## Galvanic throw length in a thin moisture film

**Model and conventions.** A film of thickness $h$ and uniform conductivity $\kappa$ lies on a plane that carries two metals. The coordinate $x$ runs along the film across the joint, and $z$ runs from the metal ($z=0$) to the free surface ($z=h$). Nothing varies along $y$, and "per width" means per unit length along $y$. The state is steady, the film obeys Ohm's law, and no current crosses its free surface.

The metals are joined by a conductor of zero resistance, so both sit at one terminal potential, which is set to zero. The film potential $\phi$ is read with a reference electrode, and the electrode potential of the metal beneath a point is $E=-\phi$. The net current density $i$ counts positive from metal into film (anodic). Each metal $j$ follows a linear polarisation law,

$$i=\frac{E-E_j}{R_j},$$

where $E_j$ is its open-circuit potential and $R_j$ its polarisation resistance, in Ω m². The law is taken to hold over the whole interval between the two open-circuit potentials. The anode a has the lower one, and $U=E_c-E_a>0$.

### Problem 1. The decay length

Reduce charge conservation in the film to an equation in $x$, and solve it over one long electrode that occupies $x>0$. Find the current the electrode exchanges with the film.

**Solution.** Integrate $\partial_x j_x+\partial_z j_z=0$ over $0<z<h$. With $j_z(h)=0$ and $j_z(0)=i$, the film current per width $J=\int_0^h j_x\,dz$ obeys

$$\frac{dJ}{dx}=i .$$

Take the potential as uniform across the thickness; Problem 2 examines this premise. Then $J=-\kappa h\,d\phi/dx$. Let $\psi=\phi+E_j$ be the departure of the film potential from its open-circuit value over metal $j$. The polarisation law becomes $i=-\psi/R_j$, and

$$\frac{d^2\psi}{dx^2}=\frac{\psi}{L_j^2},\qquad L_j=\sqrt{\kappa h R_j}.$$

The bounded solution on $x>0$ is $\psi=\psi_0e^{-x/L_j}$. The length $L_j$ is the throw length: over it, the departure falls by the factor $e$.

The current per width that enters this part of the film at $x=0$ is

$$J(0)=\frac{\kappa h\,\psi_0}{L_j}.$$

It equals the current that the metal takes up, $\int_0^\infty(\psi/R_j)\,dx=\psi_0L_j/R_j$, because $L_j^2=\kappa hR_j$. Seen from its edge, a long electrode under the film is therefore a resistance $L_j/(\kappa h)$, in Ω m.

### Problem 2. How thin the film must be

Drop the premise of a uniform potential across the thickness. Find the decay length of the slowest mode over one metal, to first order in $\beta=h/(\kappa R)$.

**Solution.** The potential obeys Laplace's equation. A mode that decays along $x$ and has zero normal current at $z=h$ is

$$\psi=A\,e^{-qx/h}\cos\!\left[q\left(1-\frac zh\right)\right].$$

At the metal, $-\kappa\,\partial_z\psi=i=-\psi/R$. Since $\partial_z\psi=(q/h)A\,e^{-qx/h}\sin q$ at $z=0$, this condition gives

$$q\tan q=\beta .$$

The smallest positive root lies in $0<q<\pi/2$ and belongs to the slowest decay. Each further positive root exceeds $\pi$, so its mode decays over less than $h/\pi$.

For small $\beta$, expand $q\tan q=q^2+q^4/3+\dots$, which yields $q^2=\beta-\beta^2/3+\dots$. The decay length is

$$\ell=\frac hq=\frac{h}{\sqrt\beta}\left(1-\frac\beta3+\dots\right)^{-1/2}=\sqrt{\kappa hR}\left(1+\frac{\beta}{6}+\dots\right).$$

The throw length of Problem 1 is thus the limit $h\ll\kappa R$, and its first relative correction is $\beta/6$. The following problems use the reduced equation of Problem 1.

### Problem 3. Two long metals that meet

The anode occupies $x<0$ and the cathode $x>0$. Both are long, and the film covers them without a break. Find the potential and the current per width $I$ that crosses the joint.

**Solution.** Far from the joint each metal is at open circuit, so $\phi\to-E_a$ on the left and $\phi\to-E_c$ on the right. The bounded solutions are

$$\phi=-E_a-A\,e^{x/L_a}\quad(x<0),\qquad \phi=-E_c+B\,e^{-x/L_c}\quad(x>0).$$

Continuity of $\phi$ at $x=0$ requires $A+B=U$. Continuity of $J$ requires $A/L_a=B/L_c$. Hence

$$A=\frac{U L_a}{L_a+L_c},\qquad B=\frac{U L_c}{L_a+L_c},$$

and the current per width, $I=\kappa hA/L_a$, is

$$\boxed{I=\frac{\kappa h\,U}{L_a+L_c}}$$

It is positive: current runs through the film from anode to cathode and returns through the metal. The open-circuit difference divides between the electrodes in the ratio of their throw lengths.

With the throw lengths written out,

$$I=\frac{U\sqrt{\kappa h}}{\sqrt{R_a}+\sqrt{R_c}} .$$

Four times the film thickness doubles both the throw lengths and the exchanged current.

### Problem 4. Where the current leaves the anode

Find the net anodic current density along the long anode, its peak, and the share of $I$ that leaves within a distance $d$ of the joint. How does the peak depend on the film?

**Solution.** On the anode $\psi=-A\,e^{x/L_a}$, so

$$i(x)=\frac{A}{R_a}e^{-|x|/L_a}=\frac{I}{L_a}e^{-|x|/L_a}.$$

The second form uses $A=IL_a/(\kappa h)$ and $L_a^2=\kappa hR_a$. Integration from the joint to the distance $d$ gives the share

$$s(d)=1-e^{-d/L_a}.$$

One throw length therefore contains 63.2 % of the exchanged current. The peak lies at the joint:

$$i_{\max}=\frac{I}{L_a}=\frac{U}{R_a+\sqrt{R_aR_c}} .$$

Neither $h$ nor $\kappa$ appears. At fixed $R_a$, $R_c$ and $U$, a thicker or more conductive film spreads the exchange over a longer stretch and raises its total, while the peak density at the joint stays the same.

### Problem 5. Strips of finite extent with a gap

Two parallel strips have extents $w_a$ and $w_c$ along $x$, and an insulating gap $g$ separates them. The film covers the strips and the gap and ends at the outer edges, through which no current passes. The metallic connection lies outside the film. Find $I$ and the peak anodic current density.

**Solution.** Let $s$ be the distance from the inner edge of a strip. The solution with $d\psi/ds=0$ at $s=w$ is

$$\psi=\psi_0\,\frac{\cosh[(w-s)/L]}{\cosh(w/L)} .$$

Its gradient at $s=0$ gives a current per width of magnitude $\kappa h|\psi_0|\tanh(w/L)/L$. The strip is thus a resistance $C/(\kappa h)$ with the effective length

$$C=L\coth\frac wL .$$

Over the gap no current enters or leaves the film, so $J=I$ is constant and the potential drops by $Ig/(\kappa h)$. The three drops add up to $U$:

$$I=\frac{\kappa h\,U}{C_a+g+C_c}.$$

For $g=0$ and $w_a,w_c\to\infty$, each $C$ tends to its $L$, and the result of Problem 3 returns.

Two upper bounds follow for finite strips:

- Since $\coth y>1$ for $y>0$, each $C$ exceeds its $L$, and $I$ stays below the value for long metals in contact.
- Since $\tanh y<y$ for $y>0$, each $C$ exceeds $L^2/w=\kappa hR/w$. Hence $I<U/(R_a/w_a+R_c/w_c)$, a bound set by the electrodes alone.

The anodic current density is largest at the inner edge, where $|\psi_0|=IC_a/(\kappa h)$. Division by $R_a$ gives

$$i_{\max}=\frac{I\,C_a}{L_a^2}=\frac{I}{L_a}\coth\frac{w_a}{L_a}.$$

### Problem 6. Flux residue on copper and tin

A moist flux residue of thickness 10 µm covers Cu and Sn that are in metallic contact. Treat it as a model system with these assumed parameters:

| Assumed quantity | Value |
|---|---|
| film conductivity $\kappa$ | 0.05 S/m |
| polarisation resistance of Sn, $R_a$ | 0.5 Ω m² |
| polarisation resistance of Cu, $R_c$ | 2 Ω m² |
| open-circuit difference $U$ | 0.03 V |

The assignment of Sn as anode is also assumed. Find the throw lengths, the exchanged current and the peak anodic density

(a) for long metals that meet at a line;

(b) for a Sn strip of extent 0.2 mm and a Cu strip of extent 1 mm, separated by an insulating gap of 0.1 mm.

**Solution.** First check the thickness criterion of Problem 2. The ratio $\beta=h/(\kappa R)$ is 4.00 × 10⁻⁴ over Sn and 1.00 × 10⁻⁴ over Cu. The first relative corrections $\beta/6$ to the throw lengths are 6.67 × 10⁻⁵ and 1.67 × 10⁻⁵, so the thin-film expression serves for both.

**(a) Long metals.** The throw lengths are

$$L_a=\sqrt{\kappa hR_a}=0.500\ \text{mm},\qquad L_c=\sqrt{\kappa hR_c}=1\ \text{mm}.$$

The current per width follows from Problem 3:

$$I=\frac{\kappa hU}{L_a+L_c}=1.00 × 10⁻⁵\ \text{A/m}.$$

Of the open-circuit difference, 0.0100 V falls to the Sn side and 0.0200 V to the Cu side. The peak anodic density at the joint is $I/L_a=$ 0.0200 A/m².

**(b) Strips with a gap.** The effective lengths are $C_a=$ 1.32 mm for Sn and $C_c=$ 1.31 mm for Cu. Together with the gap they give

$$I=\frac{\kappa hU}{C_a+g+C_c}=5.50 × 10⁻⁶\ \text{A/m}.$$

The electrode bound of Problem 5 is 6.67 × 10⁻⁶ A/m, and the current lies below it. The peak anodic density at the inner edge of the Sn strip is $IC_a/L_a^2=$ 0.0289 A/m².

| Result of the model | (a) long, in contact | (b) strips with gap |
|---|---|---|
| current per width, A/m | 1.00 × 10⁻⁵ | 5.50 × 10⁻⁶ |
| peak anodic density, A/m² | 0.0200 | 0.0289 |

The strips exchange less current than the long metals, yet the peak density on Sn is higher. The short Sn strip has less area over which to spread its current, and in this geometry that outweighs the lower total.

As the film thickens, the current between the strips levels off towards the electrode bound, while the current between the long metals keeps rising. The plot shows the current per width $I$ against the film thickness $h$ for both geometries, with $\kappa$, $R_a$, $R_c$, $U$ and the strip and gap extents held at the values of this problem.

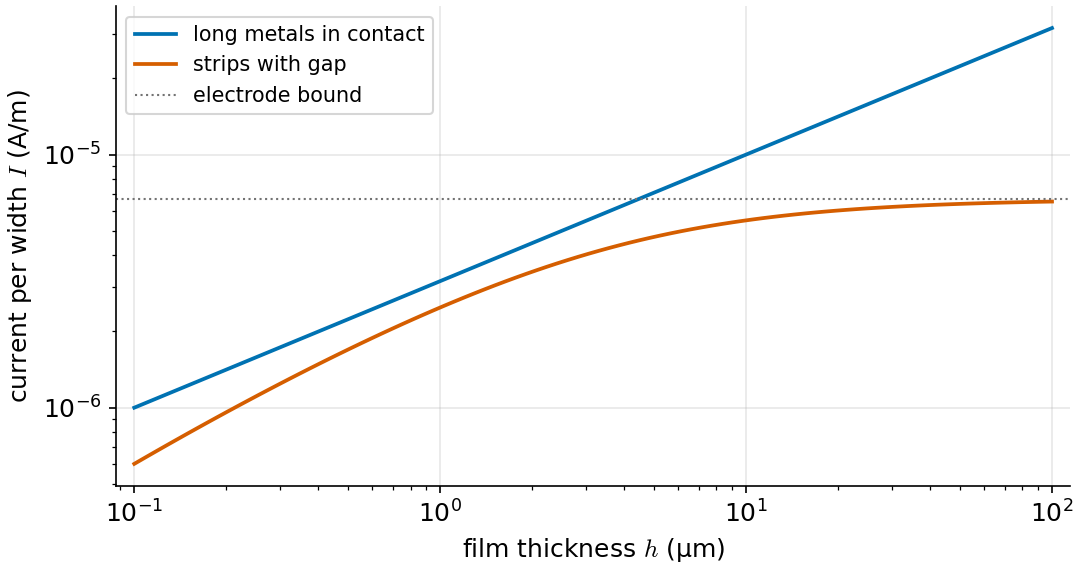

These values belong to the model with its assumed parameters. They rest on a uniform ohmic film, linear polarisation between the two open-circuit potentials, and a metallic connection without resistance.